\section*{Appendix: Coupling, disorder and localisation length from a J-band}

\subsection*{Data and premises}

Three low-temperature observables of a model linear J-aggregate of the pseudoisocyanine kind are to be converted into the exciton coupling $J$, the site disorder $\sigma$ and the number $N^*$ of molecules over which a band-edge state extends. The values are made for the exercise:
\begin{equation}
S=(1210\pm20)\ \mathrm{cm^{-1}},\qquad
W=(27\pm1)\ \mathrm{cm^{-1}},\qquad
\eta=37\pm3.
\label{eq:data}
\end{equation}
Here $S$ is the red shift of the J-band centre from the monomer transition, $W$ is the full width at half maximum, and $\eta$ is the ratio of the radiative rates of aggregate and monomer, each divided by the cube of its transition frequency. Energies are quoted as wavenumbers. The errors are independent standard deviations and are propagated to first order.

The one-exciton Hamiltonian is
\begin{equation}
H=\sum_n (E_0+\epsilon_n)|n\rangle\langle n|
+J\sum_n\bigl(|n\rangle\langle n+1|+|n+1\rangle\langle n|\bigr),
\end{equation}
with $J<0$ and $E_0$ equal to the monomer transition energy. The static offsets $\epsilon_n$ are independent Gaussian variables of zero mean and standard deviation $\sigma\ll|J|$. The transition dipoles are equal and parallel, and the model contains neither vibrations nor homogeneous broadening. A localised state is represented by the lowest state of a segment of $N^*$ sites, short compared with the optical wavelength, with $L=N^*+1\gg1$. This state forms the J-band and is taken to be the emitting state.

\subsection*{The forward problem}

Without disorder the segment has the states and energies
\begin{equation}
\phi_k(n)=\sqrt{\frac{2}{L}}\,\sin\frac{\pi kn}{L},\qquad
E_k=E_0-2|J|\cos\frac{\pi k}{L},\qquad k=1,\dots,N^*.
\end{equation}
For large $L$ the lowest spacing and the squared transition dipole of the lowest state, in units of the monomer's, are
\begin{align}
D&=E_2-E_1\simeq\frac{3\pi^2|J|}{L^2},\label{eq:D}\\
\eta&=\Bigl[\sum_n\phi_1(n)\Bigr]^2=\frac{2}{L}\cot^2\frac{\pi}{2L}\simeq\frac{8L}{\pi^2}.\label{eq:eta}
\end{align}
The disorder has matrix elements $V_{1k}=\sum_n\epsilon_n\phi_1(n)\phi_k(n)$ of zero mean. Writing the squared sines as cosines of the double angle and summing gives
\begin{equation}
\langle V_{1k}^2\rangle=\sigma^2\sum_n\phi_1^2\phi_k^2
=m^2\Bigl(1+\tfrac{1}{2}\delta_{k1}+\tfrac{1}{2}\delta_{kN^*}\Bigr),\qquad m=\frac{\sigma}{\sqrt L}.
\end{equation}
The ratio $m/D$ of mixing to spacing grows as $L^{3/2}$. The model defines the localisation length by the criterion $D=m$, whence
\begin{equation}
L=\left(\frac{3\pi^2|J|}{\sigma}\right)^{2/3},\qquad
D=m=\frac{|J|}{(3\pi^2)^{1/3}}\left(\frac{\sigma}{|J|}\right)^{4/3}.
\label{eq:L}
\end{equation}

We take $\eta$ at zeroth order in the disorder, the width at first order and the mean shift at second order. The first-order energy $V_{11}$ is Gaussian with variance $3m^2/2$, so that
\begin{equation}
W=\kappa m,\qquad \kappa=2\sqrt{3\ln 2}.
\label{eq:W}
\end{equation}
For large $L$ the denominators in the second-order energy are $E_k-E_1\simeq(k^2-1)D/3$, and its mean is
\begin{equation}
-\frac{3m^2}{D}\sum_{k=2}^{\infty}\frac{1}{k^2-1}=-\frac{9m^2}{4D}.
\end{equation}
Confinement places $E_1$ at $D/3$ above the band edge $E_0-2|J|$. Therefore
\begin{equation}
S=2|J|-\frac D3+\frac{9m^2}{4D}=2|J|+\Bigl(\frac{9}{4}-\frac{1}{3}\Bigr)m,
\label{eq:S}
\end{equation}
where the last form uses $D=m$. The width and the disorder shift $S-2|J|$ thus scale as $|J|(\sigma/|J|)^{4/3}$, and the enhancement as $(|J|/\sigma)^{2/3}$.

The criterion and the truncation are premises that fix the prefactors; the exponents follow without them. In the continuum limit, the Hamiltonian measured from the band edge is $-|J|\partial_n^2+\epsilon(n)$, with $\langle\epsilon(n)\epsilon(n')\rangle=\sigma^2\delta(n-n')$. The substitution $n=\ell y$ gives the two terms the scales $|J|/\ell^2$ and $\sigma/\sqrt\ell$. These coincide for $\ell=(|J|/\sigma)^{2/3}$, leaving $|J|(\sigma/|J|)^{4/3}$ times an operator free of parameters.

\subsection*{Two inversions and their errors}

The width gives $m=W/\kappa=9.36$~cm$^{-1}$. One further datum then determines both parameters.

Route A uses the shift. Equations~\eqref{eq:S} and~\eqref{eq:D} give
\begin{equation}
|J|=\frac{1}{2}\Bigl[S-\Bigl(\frac{9}{4}-\frac{1}{3}\Bigr)m\Bigr],\qquad
L_A=\sqrt{\frac{3\pi^2|J|}{m}},\qquad \sigma=m\sqrt{L_A}.
\end{equation}
Let $x_S$, $x_W$ and $x_\eta$ be small changes in the logarithms of the data, and put $q=S/(4|J|)=0.508$. Differentiation yields
\begin{equation}
\begin{aligned}
\delta\ln|J|&=2q\,x_S+(1-2q)\,x_W,\\
\delta\ln L&=q\,(x_S-x_W),\\
\delta\ln\sigma&=\tfrac{1}{2}q\,x_S+\bigl(1-\tfrac{1}{2}q\bigr)x_W.
\end{aligned}
\label{eq:errA}
\end{equation}

Route B uses the enhancement $\eta$ in place of the shift $S$:
\begin{equation}
L_B=\frac{\pi^2\eta}{8},\qquad |J|=\frac{mL_B^2}{3\pi^2},\qquad \sigma=m\sqrt{L_B},
\label{eq:B}
\end{equation}
\begin{equation}
\delta\ln|J|=x_W+2x_\eta,\qquad \delta\ln L=x_\eta,\qquad
\delta\ln\sigma=x_W+\tfrac{1}{2}x_\eta.
\end{equation}

A parameter $P$ with $\delta\ln P=\sum_ip_ix_i$ has the relative variance $\sum_ip_i^2u_i^2$, where the relative errors from Eq.~\eqref{eq:data} are $u_S=1.7\%$, $u_W=3.7\%$ and $u_\eta=8.1\%$. The coupling is then uncertain by $1.7\%$ in route A and by $17\%$ in route B, where the largest of the three errors enters doubled. In either route $\sigma/|J|=3\pi^2L^{-3/2}$, so the error of this ratio follows from $\delta\ln(\sigma/|J|)=-\tfrac{3}{2}\,\delta\ln L$.

\subsection*{Consistency and combined estimate}

Three data and two parameters leave one condition: $z=\ln(L_B/L_A)$ vanishes for data that obey the model. Its change is $\sum_ia_ix_i$ with $(a_S,a_W,a_\eta)=(-q,q,1)$, and its variance is
\begin{equation}
u_z^2=u_\eta^2+q^2\bigl(u_S^2+u_W^2\bigr).
\end{equation}
The data give $z=0.050\pm0.084$, within one standard deviation of zero.

The coupling $|J|$ required by the width $W=27$~cm$^{-1}$ and that required by the shift $S=1210$~cm$^{-1}$ are plotted against $L$ for $D=m$, with vertical lines at the value $L_B=45.6\pm3.7$ given by the enhancement. The shift fixes $|J|$ almost independently of $L$, whereas the width curve rises as $L^2$ and so turns the error of $L_B$ into the large uncertainty of the coupling in route B. The two curves cross at $L_A=43.4$, inside the error interval of $L_B$.

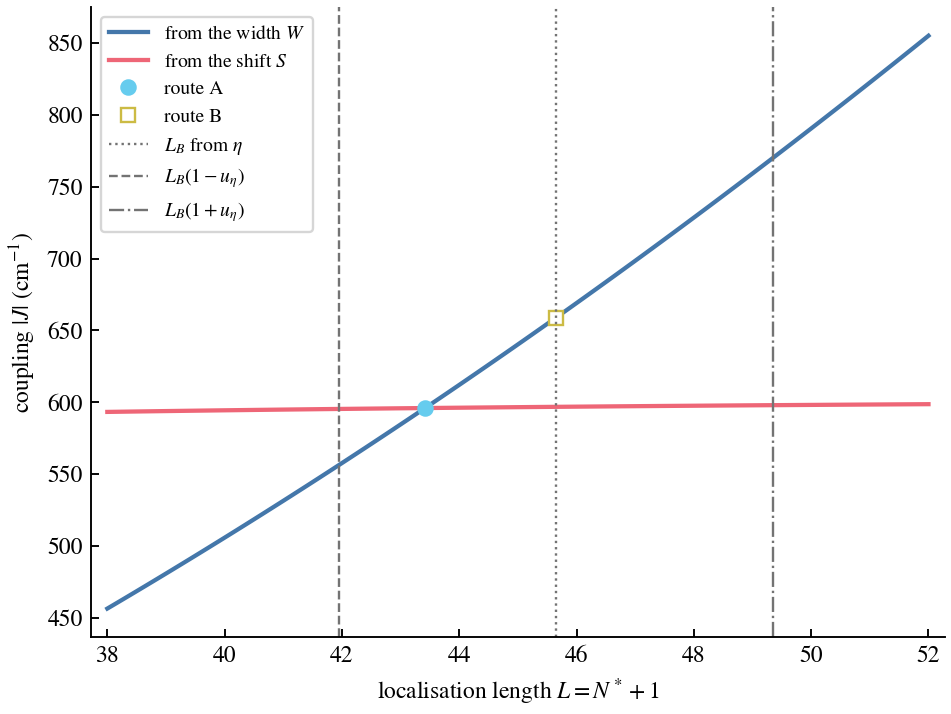

To combine them, we seek the corrections $x_i$ that minimise $\chi^2=\sum_ix_i^2/u_i^2$ subject to $z+\sum_ia_ix_i=0$. A Lagrange multiplier gives $x_i=-za_iu_i^2/u_z^2$ and $\chi^2=z^2/u_z^2=0.36$ for one degree of freedom. With the coefficients $p_i$ of Eq.~\eqref{eq:errA}, the covariance of $z$ with the route-A value $\ln P_A$ is $t_P=\sum_ip_ia_iu_i^2$. The corrected parameter $\hat P$ and its relative variance are consequently
\begin{equation}
\ln\hat P=\ln P_A-\frac{t_P\,z}{u_z^2},\qquad
\hat u_P^2=\sum_ip_i^2u_i^2-\frac{t_P^2}{u_z^2}.
\end{equation}
The three estimates are as follows.
\begin{center}
\begin{tabular}{lcccc}
\hline
 & $J$ (cm$^{-1}$) & $\sigma$ (cm$^{-1}$) & $N^*$ & $\sigma/|J|$\\
\hline
Route A & $-596\pm10$ & $61.7\pm1.7$ & $42.4\pm0.9$ & $0.103\pm0.003$\\
Route B & $-659\pm110$ & $63.3\pm3.5$ & $44.6\pm3.7$ & $0.096\pm0.012$\\
Combined & $-597\pm10$ & $61.5\pm1.7$ & $42.5\pm0.9$ & $0.103\pm0.003$\\
\hline
\end{tabular}
\end{center}
At the combined $L$, the large-$L$ forms in Eqs.~\eqref{eq:D} and~\eqref{eq:eta} differ from the finite-$L$ expressions by $0.22\%$ and $0.087\%$, both less than any of the relative errors of the data.

\subsection*{Dependence on the localisation criterion}

The tabulated errors are conditional on $D=m$. If the criterion is relaxed to $D=gm$, Eqs.~\eqref{eq:eta} and~\eqref{eq:W} are unchanged. The values of $L$ and $\sigma$ in Eq.~\eqref{eq:B} are therefore independent of $g$, while $|J|$ is multiplied by $g$. The first form of Eq.~\eqref{eq:S} becomes an equation for $g$,
\begin{equation}
Y=Ag+\frac{9}{4g},\qquad Y=\frac{\kappa S}{W},\qquad A=\frac{2L_B^2}{3\pi^2}-\frac{1}{3},
\end{equation}
with roots $g=\tfrac{1}{2}\bigl(Y\pm\sqrt{Y^2-9A}\bigr)/A$. The smaller root implies $|J|=12$~cm$^{-1}$, which lies below $\sigma$ and violates the premise $\sigma\ll|J|$. For the larger root, implicit differentiation gives
\begin{equation}
\delta\ln g=\frac{Y(x_S-x_W)-2g\bigl(A+\tfrac{1}{3}\bigr)x_\eta}{\sqrt{Y^2-9A}},
\end{equation}
and hence $g=0.90\pm0.15$. The data agree with $g=1$ within one standard deviation, and the enhancement contributes $94\%$ of the variance of this test.